# Surface-limited carrier lifetime in a thin guide

In the injection-type free-carrier phase shifter modelled here, the phase relaxes as the excess carriers disappear. For a guide layer of thickness $h$ whose two faces have the same surface recombination velocity $S$, the late decay is exponential with

$$\frac1\tau=\frac1{\tau_b}+Dq_1^2,\qquad q_1\tan\frac{q_1h}{2}=\frac SD,\qquad 0<q_1<\frac{\pi}{h}.$$

Here $\tau_b$ is the bulk lifetime and $D$ the ambipolar diffusivity. The surface rate $Dq_1^2$ tends to $2S/h$ for $Sh/D\to0$ and to $\pi^2D/h^2$ for $Sh/D\to\infty$.

## Premises and conventions

The coordinate $x$ runs across the layer, from $-h/2$ to $h/2$. Fluxes are particle fluxes, positive towards $+x$.

1. The densities are uniform in the plane of the layer. Side walls and contacts remove no carriers.
2. Injection stops at $t=0$ and leaves a density $n_0(x)\ge0$ that is square integrable and not identically zero.
3. Electrons and holes have the same density $n(x,t)$. Background carriers are left out, and no net electric current flows across the layer.
4. The carriers are non-degenerate and share one temperature. Their diffusivities $D_n$, $D_p$ and mobilities $\mu_n$, $\mu_p$ are constant and obey the Einstein relation $D_n/\mu_n=D_p/\mu_p$.
5. Bulk recombination removes $n/\tau_b$ pairs per volume and time, with constant $\tau_b$.
6. Each face removes $Sn$ pairs per area and time, with constant $S>0$.

## Step 1: one diffusion equation for both carriers

In a field $E$ along $x$, the electron and hole fluxes are

$$J_n=-D_n\frac{\partial n}{\partial x}-\mu_nnE,\qquad J_p=-D_p\frac{\partial n}{\partial x}+\mu_pnE.$$

Zero net current means $J_n=J_p$, which fixes the field:

$$nE=-\frac{D_n-D_p}{\mu_n+\mu_p}\frac{\partial n}{\partial x}.$$

Putting this back into either flux and using the Einstein relation gives

$$J=-D\frac{\partial n}{\partial x},\qquad D=\frac{2D_nD_p}{D_n+D_p}.$$

Conservation of pairs then reads

$$\frac{\partial n}{\partial t}=D\frac{\partial^2n}{\partial x^2}-\frac n{\tau_b}.$$

At each face, the outward flux equals the surface recombination:

$$-D\frac{\partial n}{\partial x}=Sn\ \text{ at }x=\frac h2,\qquad +D\frac{\partial n}{\partial x}=Sn\ \text{ at }x=-\frac h2.$$

The signs differ because the outward direction is $+x$ at one face and $-x$ at the other.

## Step 2: separate the bulk decay

Write $n(x,t)=e^{-t/\tau_b}m(x,t)$. The time derivative of the prefactor cancels the bulk term, so

$$\frac{\partial m}{\partial t}=D\frac{\partial^2m}{\partial x^2},$$

with unchanged face conditions. The bulk rate therefore adds to every decay rate of $m$.

A solution $m=\varphi(x)e^{-\lambda t}$ requires $-D\varphi''=\lambda\varphi$. With the face conditions, this is a regular Sturm–Liouville problem. Its eigenvalues are real, and its eigenfunctions can be chosen real, orthogonal and complete for square-integrable functions.

To find the sign of $\lambda$, multiply by $\varphi$ and integrate by parts. The face conditions turn the boundary terms into

$$\lambda\int_{-h/2}^{h/2}\varphi^2dx=D\int_{-h/2}^{h/2}\varphi'^2dx+S\left[\varphi^2\!\left(\tfrac h2\right)+\varphi^2\!\left(-\tfrac h2\right)\right].$$

The right side could vanish only for a constant $\varphi$ that is zero at the faces, hence zero everywhere. So $\lambda>0$, and we may write $\lambda=Dq^2$ with $q>0$.

## Step 3: the eigenvalue conditions

The general solution is $\varphi=a\cos qx+b\sin qx$. Define

$$u=\frac{qh}2,\qquad B=\frac{Sh}{2D}.$$

The conditions at the right and left faces are

$$Dq(a\sin u-b\cos u)=S(a\cos u+b\sin u),$$
$$Dq(a\sin u+b\cos u)=S(a\cos u-b\sin u).$$

Half their sum and half their difference give

$$a(Dq\sin u-S\cos u)=0,\qquad b(Dq\cos u+S\sin u)=0.$$

The two brackets cannot vanish together. The sum of their squares is $D^2q^2+S^2$, which is positive. Each mode is therefore either even or odd:

- **Even modes**, $b=0$: $Dq\sin u=S\cos u$. Here $\cos u\ne0$, since otherwise $\sin u$ would vanish too. Division gives $u\tan u=B$.
- **Odd modes**, $a=0$: $Dq\cos u=-S\sin u$. Here $\sin u\ne0$ for the same reason, and $u\cot u=-B$.

On $0<u<\pi/2$, the function $u\tan u$ rises continuously from zero to infinity. It meets $B$ once, at a root $u_1$. In the same interval $u\cot u$ is positive, so there is no odd mode. At $u=\pi/2$ neither condition can hold. The lowest mode is thus even, with $q_1=2u_1/h$ and

$$q_1\tan\frac{q_1h}2=\frac SD.$$

## Step 4: why this mode sets the late phase decay

Expand the initial density in the modes $\varphi_k$, ordered by increasing $q_k$:

$$n(x,t)=e^{-t/\tau_b}\sum_{k\ge1}a_k\varphi_k(x)e^{-Dq_k^2t}.$$

With $\varphi_1=\cos q_1x$, orthogonality gives

$$a_1=\frac{\int n_0\cos(q_1x)\,dx}{\int\cos^2(q_1x)\,dx}>0,$$

where both integrals run over the layer. The sign follows because $|q_1x|\le u_1<\pi/2$, which makes the cosine positive throughout the layer.

Let the phase shift be linear in the local density, with a fixed weight $g(x)$ set by the optical mode:

$$\Delta\phi(t)=\int_{-h/2}^{h/2}g(x)n(x,t)\,dx.$$

Take $g$ to be square integrable, of one sign and not identically zero. Then the lowest mode also has a nonzero weight in $\Delta\phi$. All other modes decay faster, so at late times

$$\Delta\phi(t)\propto e^{-t/\tau},\qquad \frac1\tau=\frac1{\tau_b}+Dq_1^2.$$

The shape of the optical mode changes the prefactor but not the late decay time.

## Step 5: bounds and the two limits

Define the surface time $\tau_s=1/(Dq_1^2)=h^2/(4Du_1^2)$. The partial-fraction expansion of the cotangent, valid for $0<u<\pi$, is

$$\cot u=\frac1u-\sum_{j=1}^{\infty}\frac{2u}{j^2\pi^2-u^2}.$$

Division by $u$ and rearrangement give

$$\frac1{u^2}=\frac{\cot u}{u}+F(u),\qquad F(u)=\sum_{j=1}^{\infty}\frac2{j^2\pi^2-u^2}.$$

At the lowest root, $\cot u_1/u_1=1/(u_1\tan u_1)=1/B$. Hence

$$\tau_s=\frac h{2S}+\frac{h^2}{4D}F(u_1).$$

Every term of $F$ increases on $0<u<\pi/2$. As $u\to0$, the sum tends to $\sum2/(j^2\pi^2)=1/3$. At $u=\pi/2$ the cotangent vanishes, so $F=4/\pi^2$. Therefore

$$\frac h{2S}+\frac{h^2}{12D}<\tau_s<\frac h{2S}+\frac{h^2}{\pi^2D}.$$

**Small $Sh/D$.** Multiplying the bounds by $2S/h$ gives

$$1+\frac B3<\frac{2S}{h}\tau_s<1+\frac{4B}{\pi^2}.$$

Both ends tend to 1 as $B\to0$, so $Dq_1^2\to2S/h$ in the sense that the ratio of the two sides tends to 1.

**Large $Sh/D$.** From $u_1<\pi/2$ it follows that $\tan u_1=B/u_1>2B/\pi$. The tangent diverges as $B\to\infty$, so $u_1\to\pi/2$ and $Dq_1^2\to\pi^2D/h^2$.

For finite $B$, the surface rate lies below both limiting expressions. The lower bound gives $\tau_s>h/(2S)$, and $u_1<\pi/2$ gives $\tau_s>h^2/(\pi^2D)$.

## Step 6: check by counting carriers

Integrating the lowest mode over the layer gives a second route to its surface rate. Both faces together remove $2Sn_{\rm face}$ pairs per area and time, while the layer holds $h\bar n$ pairs per area, where $\bar n$ is the mean density. The surface rate is therefore

$$\frac{2S}{h}\frac{n_{\rm face}}{\bar n}.$$

For $n\propto\cos q_1x$, the mean is proportional to $\sin u_1/u_1$ and the face value to $\cos u_1$. Thus

$$\frac{2S}{h}\,u_1\cot u_1=\frac{2S}{h}\frac{u_1^2}{B}=\frac{4Du_1^2}{h^2}=Dq_1^2.$$

The factor $u_1\cot u_1$ measures the depletion near the faces. It is what the simple estimate $2S/h$ leaves out.

## Step 7: the early part after a uniform fill

Let $n_0$ be uniform, and let $N(t)$ be the number of pairs per area. The fraction of $N(0)$ held in the lowest mode is

$$w_1=\frac{\left(\int\cos q_1x\,dx\right)^2}{h\int\cos^2q_1x\,dx}=\frac{4\sin^2u_1}{u_1(2u_1+\sin2u_1)}.$$

Using $\tan u_1=B/u_1$, this becomes

$$w_1=\frac{2B^2}{u_1^2(u_1^2+B^2+B)}.$$

Odd modes have no weight in a uniform density. The other even modes have $u>\pi$: on $\pi/2<u<\pi$ the tangent is negative, and at $u=\pi$ it is zero. Their weights are non-negative and, by Parseval's theorem, sum to $1-w_1$. Hence, for $t\ge0$,

$$0\le\frac{N(t)}{N(0)}e^{t/\tau_b}-w_1e^{-t/\tau_s}\le(1-w_1)e^{-4\pi^2Dt/h^2}.$$

The early excess above the final exponential is therefore bounded by a term with time constant $h^2/(4\pi^2D)$.

## Step 8: the lifetime under steady injection

The decay time should be kept apart from the ratio of stored density to injection rate. Take a uniform generation rate $G$ per volume and leave out bulk recombination. The stationary equation $Dn''=-G$ with the same face conditions has the solution

$$n(x)=\frac{Gh}{2S}+\frac G{2D}\left(\frac{h^2}4-x^2\right).$$

At $x=h/2$, the outward flux is $Gh/2$, equal to $Sn(h/2)$; symmetry settles the other face. Averaging over the layer yields

$$\frac{\bar n}{G}=\frac h{2S}+\frac{h^2}{12D}.$$

This is the lower bound of Step 5. Under these conditions, the steady-injection lifetime is shorter than the late surface decay time.

## Numerical illustration: a silicon guide layer

Consider a model silicon guide layer of thickness $h=$ 3 µm. Its carrier parameters are assumed: $D_n=$ 30 cm²/s, $D_p=$ 10 cm²/s, $S=$ 5 × 10⁴ cm/s on both faces, and $\tau_b=$ 100 ns. The resulting times belong to this model.

The ambipolar diffusivity is $D=$ 15 cm²/s, so $B=$ 0.500. The root of $u\tan u=B$ is $u_1=$ 0.6533, which gives $q_1=$ 0.436 µm⁻¹.

The surface time and the quantities to compare with it are:

- Surface time from the root: $\tau_s=$ 3.515 ns
- Lower bound, equal to the steady-injection lifetime without bulk recombination: 3.500 ns
- Upper bound: 3.608 ns
- Small-$Sh/D$ expression $h/(2S)$: 3.000 ns
- Large-$Sh/D$ expression $h^2/(\pi^2D)$: 0.6079 ns

In the lowest mode, the face density is 0.854 times the mean density. Using $2S/h$ for the surface rate would overestimate it by 17.2 %.

The plot below shows the surface time $\tau_s$ against $S$, with $h=$ 3 µm and $D=$ 15 cm²/s held fixed, together with the two limiting expressions. The full result follows $h/(2S)$ at small $S$ and levels off towards $h^2/(\pi^2D)$ at large $S$. It lies above both expressions, most visibly where they cross.

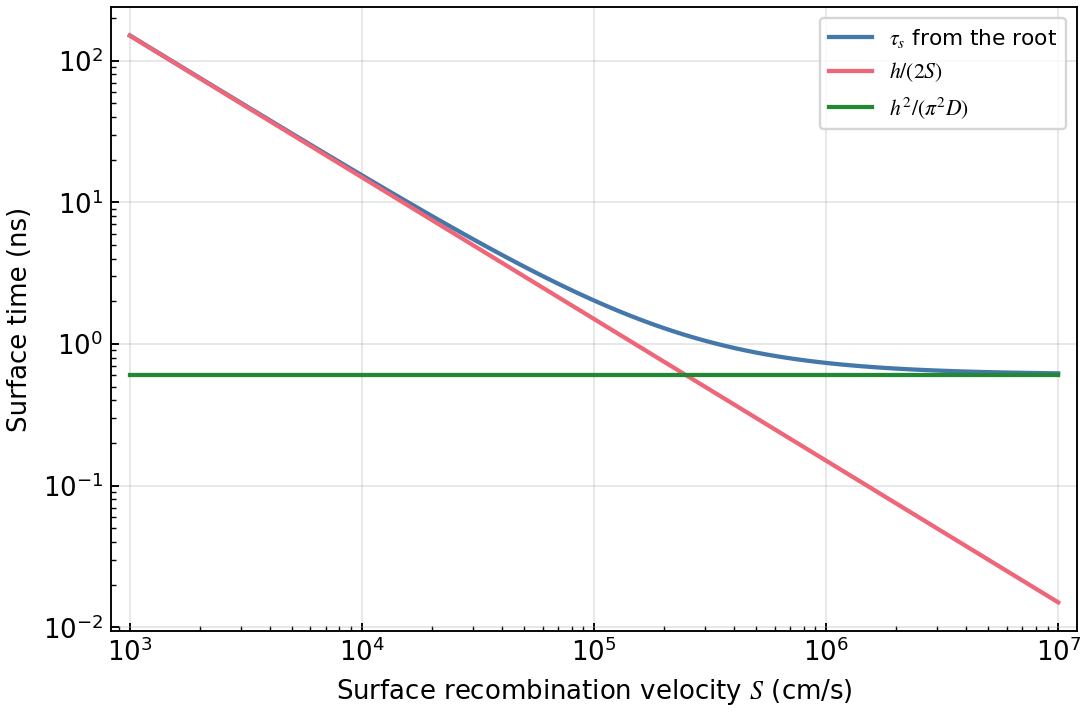

Adding the bulk rate gives the late decay time of the phase shift:

$$\tau=\left(\frac1{\tau_b}+\frac1{\tau_s}\right)^{-1}$$

Its value is **3.40 ns**. The lowest-mode part of the phase shift falls tenfold in $\tau\ln10=$ 7.82 ns.

After a uniform fill, this mode holds a fraction 0.9956 of the carriers. The bound on the remaining early part has a surface time constant of 0.152 ns.